Dear colleague,

The height at which O₂ and oxygen vacancies annihilate in a buried oxide, measured for several cap thicknesses, together with one reading of their reaction rate, determines three transport coefficients. Here is how you can extract them and their errors.

The data are made for this exercise and rounded as readings would be. Five wafers, each with a buried oxide of thickness d = 500 nm under a silicon cap of thickness L, are annealed at 1300 °C in the same oxygen-bearing gas. In the steady state the reaction plane lies at a height x above the substrate:

L = 1 µm: x = 132 nm
L = 2 µm: x = 197 nm
L = 3 µm: x = 271 nm
L = 4 µm: x = 343 nm
L = 5 µm: x = 408 nm

Each height has an independent error of standard deviation σ = 3 nm. On the third wafer, N = 2.0 × 10¹⁵ oxygen atoms per cm² are bound at the plane during t = 3600 s of steady state, with an independent relative error ε = 5%. I take d, L and t as free of error.

The values we infer belong to the following model. Transport is steady and one-dimensional, and the faces of the oxide stay fixed. Vacancies and O₂ molecules are neutral and diffuse with constant coefficients Dv and Do. The substrate, at z = 0, is the sole source of vacancies and holds their concentration at Cv. The O₂ concentration at the top face, z = d, is Co. The reaction of one O₂ molecule with two vacancies fills two oxygen sites and is so rapid that the species do not coexist outside a plane.

With R reactions per unit volume and time, the concentration profiles obey Dv cv″/2 = Do co″ = R, where primes denote d/dz. Hence u = Dv cv − 2Do co satisfies u″ = 0. Since each face carries just one species, u falls linearly from Dv Cv to −2Do Co, and its zero is the plane:

x/d = Dv Cv/(Dv Cv + 2Do Co).   (1)

The upward vacancy flux is −u′ = Dv Cv/x. The downward O₂ flux, J = Do Co/(d − x), is half of it.

The cap limits Co. I assume that it passes oxygen, counted as O₂, at the flux J = (G/L)(1 − Co/Cg), where Cg is the value of Co in equilibrium with the gas and G is a constant of the cap material. Our unknowns, common to all wafers, are A = Dv Cv, B = Do Cg and G. The two expressions for J give

1/J = L/G + (d − x)/B,
Co/Cg = (d − x)/(d − x + BL/G).   (2)

Setting J equal to half of A/x then yields a straight line, valid while x < d:

x = a + bL, with a = Ad/(A + 2B) and b = aB/(Gd).   (3)

Let x̄ and L̄ be the means over the n = 5 wafers, and S = Σ(Lᵢ − L̄)². Least squares gives b = Σ(Lᵢ − L̄)xᵢ/S and a = x̄ − bL̄. Your readings yield x̄ = 270.2 nm, b = 69.8 nm/µm and a = 60.8 nm, with χ² = Σ(xᵢ − a − bLᵢ)²/σ² = 2.9 for three degrees of freedom.

Each bound atom fills one vacancy, so N/t = A/x. The third wafer has L = L̄, where the fitted height is x̄. Inverting (3), we obtain

A = Nx̄/t = 1.50 × 10⁷ cm⁻¹ s⁻¹,
B = A(d − a)/(2a) = 5.42 × 10⁷ cm⁻¹ s⁻¹,
G = A(d − a)/(2bd) = 9.45 × 10⁷ cm⁻¹ s⁻¹.   (4)

By (2), with the fitted heights, the cap holds Co/Cg at 0.39 on the first wafer and at 0.030 on the fifth.

Now for the errors. Both x̄ and b are linear in the heights, with weights 1/n and (Lᵢ − L̄)/S. Summing the squared weights gives the variances σ²/n and σ²/S. The products of the weights sum to zero, so x̄ and b are uncorrelated. With δa = δx̄ − L̄δb and k = d/[a(d − a)], differentiation of (4) gives, to first order,

δA/A = δN/N + δx̄/x̄,
δB/B = δA/A − k δa,
δG/G = δA/A − δa/(d − a) − δb/b.

Collect the coefficients of the uncorrelated errors δN, δx̄ and δb, and add their contributions in quadrature:

(σA/A)² = ε² + σ²/(n x̄²),
(σB/B)² = ε² + (σ²/n)(1/x̄ − k)² + (σ²/S)(kL̄)²,
(σG/G)² = ε² + (σ²/n)[1/x̄ − 1/(d − a)]² + (σ²/S)[L̄/(d − a) − 1/b]².

The relative errors are 5.0% for A, 7.6% for B and 5.1% for G. The error of N supplies more than nine tenths of the variances of A and G. B is the least precise because it depends on the intercept through the factor k, and that intercept has the error σa = σ√(1/n + L̄²/S) = 3.1 nm.

The ratio B/A = (d − a)/(2a) does not involve N. Its relative error is kσa, so B/A = 3.6 ± 0.2. A common offset in your heights shifts a and leaves b and χ² unchanged. It would therefore pass unnoticed in the fit while lowering B/A, to first order, by 1.9% per nanometre of upward offset.

These data cannot separate Dv from Cv, or Do from Cg: multiplying a diffusivity by any factor and dividing its concentration by the same factor leaves every x and N unchanged.

They do give you a prediction to test. The plane reaches the top face, and Co falls to zero, at the cap thickness Lc = (d − a)/b = L̄ + (d − x̄)/b. The same propagation gives its error as (σ/b)√[1/n + (Lc − L̄)²/S], so the plane should meet the cap at Lc = 6.29 ± 0.05 µm.

The cap thickness L is varied in the figure, which shows your five heights and the fitted line (3) for the fixed oxide thickness d = 500 nm. The line rises from the intercept a = 60.8 nm, which sets B/A, and reaches the top face at Lc, where it ceases to hold. Both ends lie outside the range of your wafers, L = 1 to 5 µm, so a and Lc are extrapolations.

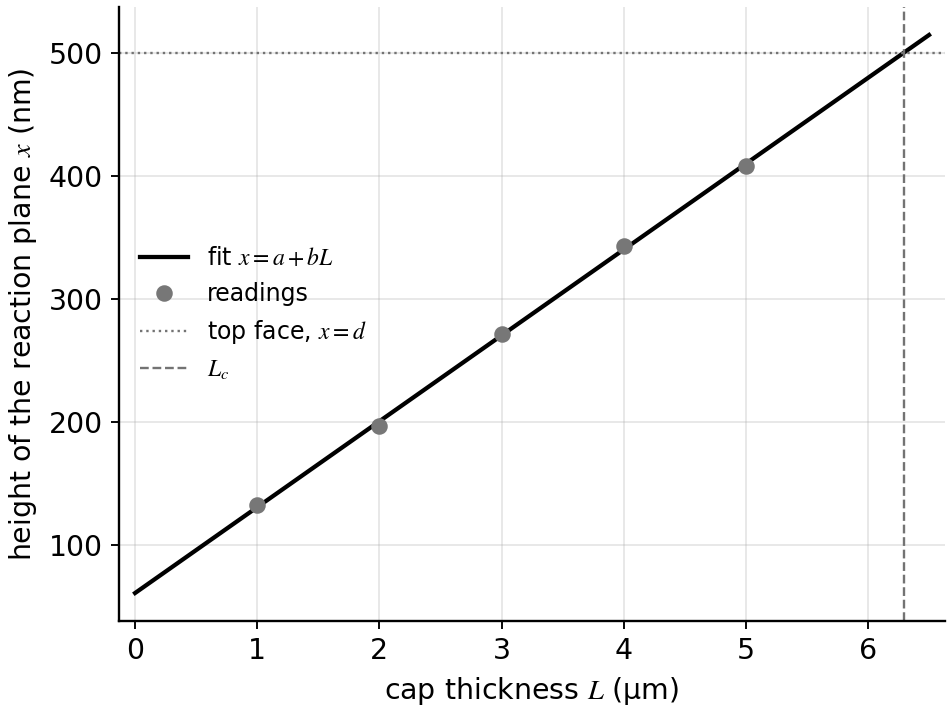

